# Reading a disorder width from the slope of a breaking curve

Hydrogen-capped silicon bonds at an oxide interface break thermally and irreversibly. Their activation energies follow a logistic distribution of scale $s=0.1$ eV. In this model the broken fraction $B$ initially grows as a power of time, with exponent $a=k_BT/s$. Measuring the exponent therefore gives the width of the disorder. The figure tests two ways of doing so, using slopes with respect to $\ln t$ obtained by numerical integration over all bonds.

## What is drawn

The horizontal axis is temperature, from 280 to 480 K. The vertical axis, from 0 to 0.45, carries both the slopes and the exponent they are meant to recover. Four curves start almost together at the left edge, near 0.24, and fan out to the right.

- **Black, dashed:** the true exponent, a straight line rising to about 0.41.
- **Teal, solid:** the slope of $\ln[B/(1-B)]$ at $10^4$ s. It follows the dashed line closely at first, sags slightly below it, and ends at 0.40. The gap is widest near 440 K.
- **Magenta, solid:** the slope of $\ln B$ at the same time. It rises to a rounded maximum of about 0.28 near 360 K, then falls to about 0.08. Two dots, at 300 and 400 K, sit on opposite sides of the maximum at almost the same height.
- **Yellow, dash-dotted:** the slope of $\ln B$ at $10^6$ s. Its maximum is lower and lies near 325 K; by 480 K the curve is close to zero.

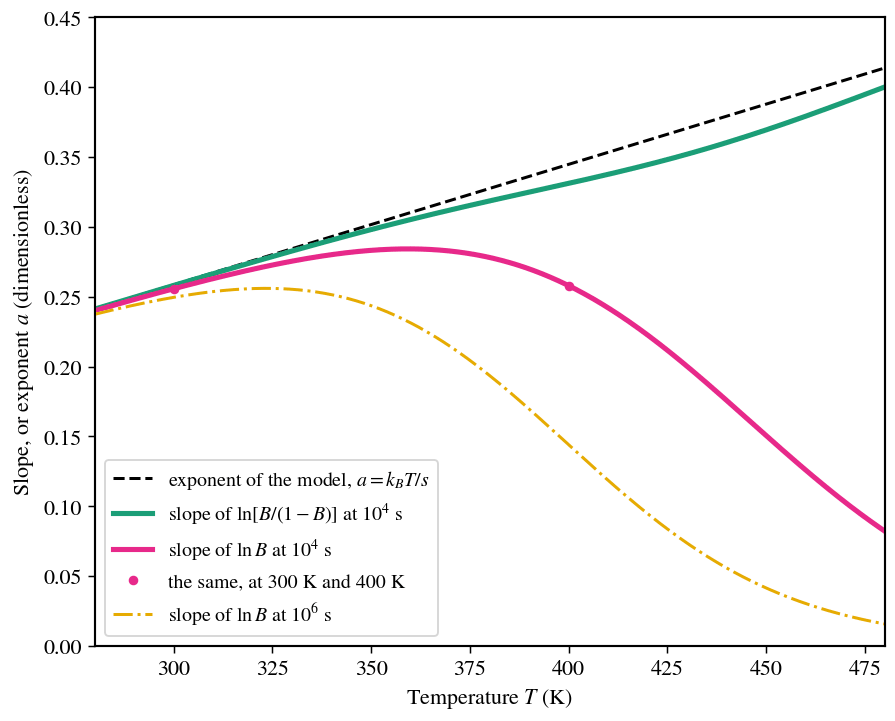

## What the settings do

**The plotted quantity.** The two solid curves differ by one exact factor:

$$\frac{d\ln B}{d\ln t}=(1-B)\,\frac{d\ln[B/(1-B)]}{d\ln t}.$$

Dividing magenta by teal thus gives the fraction of bonds still intact. At 400 K this is $0.258/0.331\approx0.78$, so 22% have broken; at the right edge, $0.08/0.40\approx0.2$, so about 80% have. The magenta maximum marks the temperature where the loss of intact bonds begins to outweigh the growth of the teal slope.

The two dots show what this does to an extracted width. Taking each slope as $a$ and computing $s=k_BT/a$ gives 0.101 eV at 300 K but 0.134 eV at 400 K. The disorder seems to broaden by a third on heating, although the distribution never changed. The teal slope at 400 K returns 0.104 eV. This correction has a price: $B$ is a fraction, so the total number of bonds must be known, whereas the slope of $\ln B$ needs only a signal proportional to the number broken.

**The observation time.** Waiting a hundred times longer leaves the dashed line where it is, but breaks more bonds at every temperature. The maximum therefore moves to lower temperature. Follow the vertical line at 400 K down to the yellow curve and use that height as $a$: the inferred width is more than twice the true one.

The separation between magenta and yellow is also a useful check when the total is unknown. Near 280 K the two times give almost the same slope, and both lie close to $a$. At 400 K they disagree strongly, so neither should be taken as the exponent without further analysis. The disagreement alone does not identify its cause: a Gaussian distribution of energies can also make the slope drift with time. The constant exponent belongs to the logistic shape assumed here.

**The temperature.** Even the teal curve is not exact. Bonds with the same barrier break at random times, which smears the boundary between broken and intact bonds over energies of order $k_BT$. This softens the middle of the transition and lowers its slope. At 440 K, where the magenta-to-teal ratio is close to one half, the deficit is about 5% of $a$. Further right, most bonds have broken and the teal curve begins to close the gap: in the exponential tail of the distribution, smearing changes the amplitude but not the exponent.

The temperatures at which these effects appear belong to the chosen model, whose barriers centre on 1.5 eV. Reported barriers for purely thermal breaking are about 2.6 to 2.8 eV, so the time and temperature scales are not predictions for a device.